# Is elastic cotunnelling weakest at the centre of the Coulomb diamond?

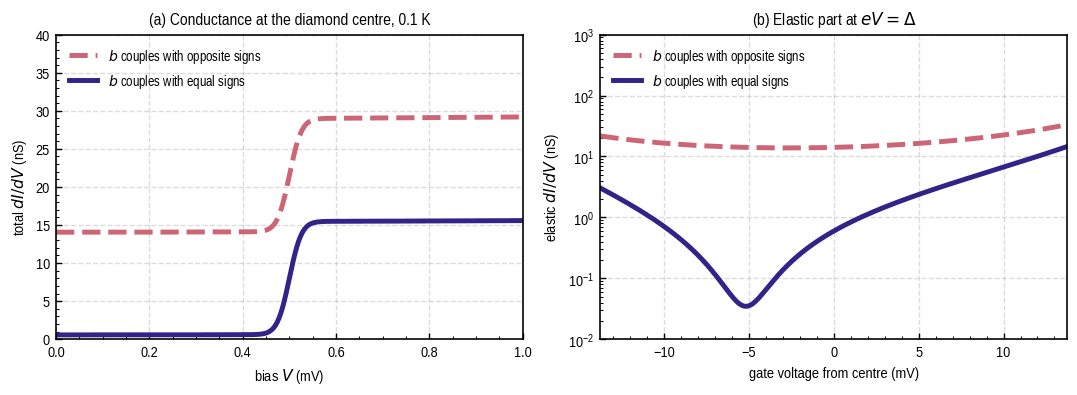

**The claim.** "Elastic cotunnelling passes through virtual states of the wrong charge. At the diamond centre neither adding nor removing an electron is cheap, so the elastic conductance has its minimum there."

**What limits it.** Follow the solid curve in panel (b). At gate zero it is still falling towards the left, and it bottoms out near −5 mV, more than ten times lower. Yet one virtual state has become cheaper there.

The curves come from a lowest-order cotunnelling model of a dot with two spinless orbitals, $a$ (occupied) and $b$ (empty, $\Delta=0.50$ meV higher). Its parameters are rough values for a silicon dot, with tunnel widths held fixed as the gate moves. An electron can cross by emptying and refilling $a$, at removal cost $h$, or by passing through $b$, at addition cost $p$. If $b$ couples to source and drain with equal signs, as $a$ does, fermion exchange makes the two amplitudes subtract. Near zero bias,

$$M\approx\frac{\gamma_a}{h}-\frac{\gamma_b}{p},$$

with widths per lead $\gamma_a=0.04$ and $\gamma_b=0.06$ meV. Cancellation needs $h/p=2/3$. Since $p+h=10.5$ meV, this means $h=4.2$ and $p=6.3$ meV, which is 1.05 meV from the centre. A lever arm of 0.20 turns that into −5.25 mV of gate, where the dip lies.

**Is each path simply weak there?** The dashed curve answers this. Opposite signs for $b$ make the same two amplitudes add, and at the dip's gate voltage it reads about 14 nS. Two equal amplitudes in phase give four times the conductance of one, so either path alone would carry about 3.5 nS. The solid curve lies about a hundred times below that. Its small but finite floor remains because, at $eV=\Delta$, the conductance averages $M^2$ over two energies, and the amplitude cannot vanish at both.

Displacement alone would not prove cancellation: the dashed minimum is off-centre too, near −3 mV, because the widths are unequal. The evidence is the depth. With $\gamma_a=\gamma_b$ both minima would return to the centre, and the claim would give the right place for the wrong reason in the solid case.

**A second trap.** A small background does not imply a weakly coupled dot. In panel (a), taken at the centre, the backgrounds differ about 25-fold, yet both curves rise by about 15 nS near 0.5 mV. That step is inelastic cotunnelling, which leaves the dot in $b$; its height, calculated here for fast relaxation back to $a$, does not depend on the relative sign.

The claim does hold for this step: with fixed widths, its height is smallest at the centre. The elastic background instead records how two paths interfere.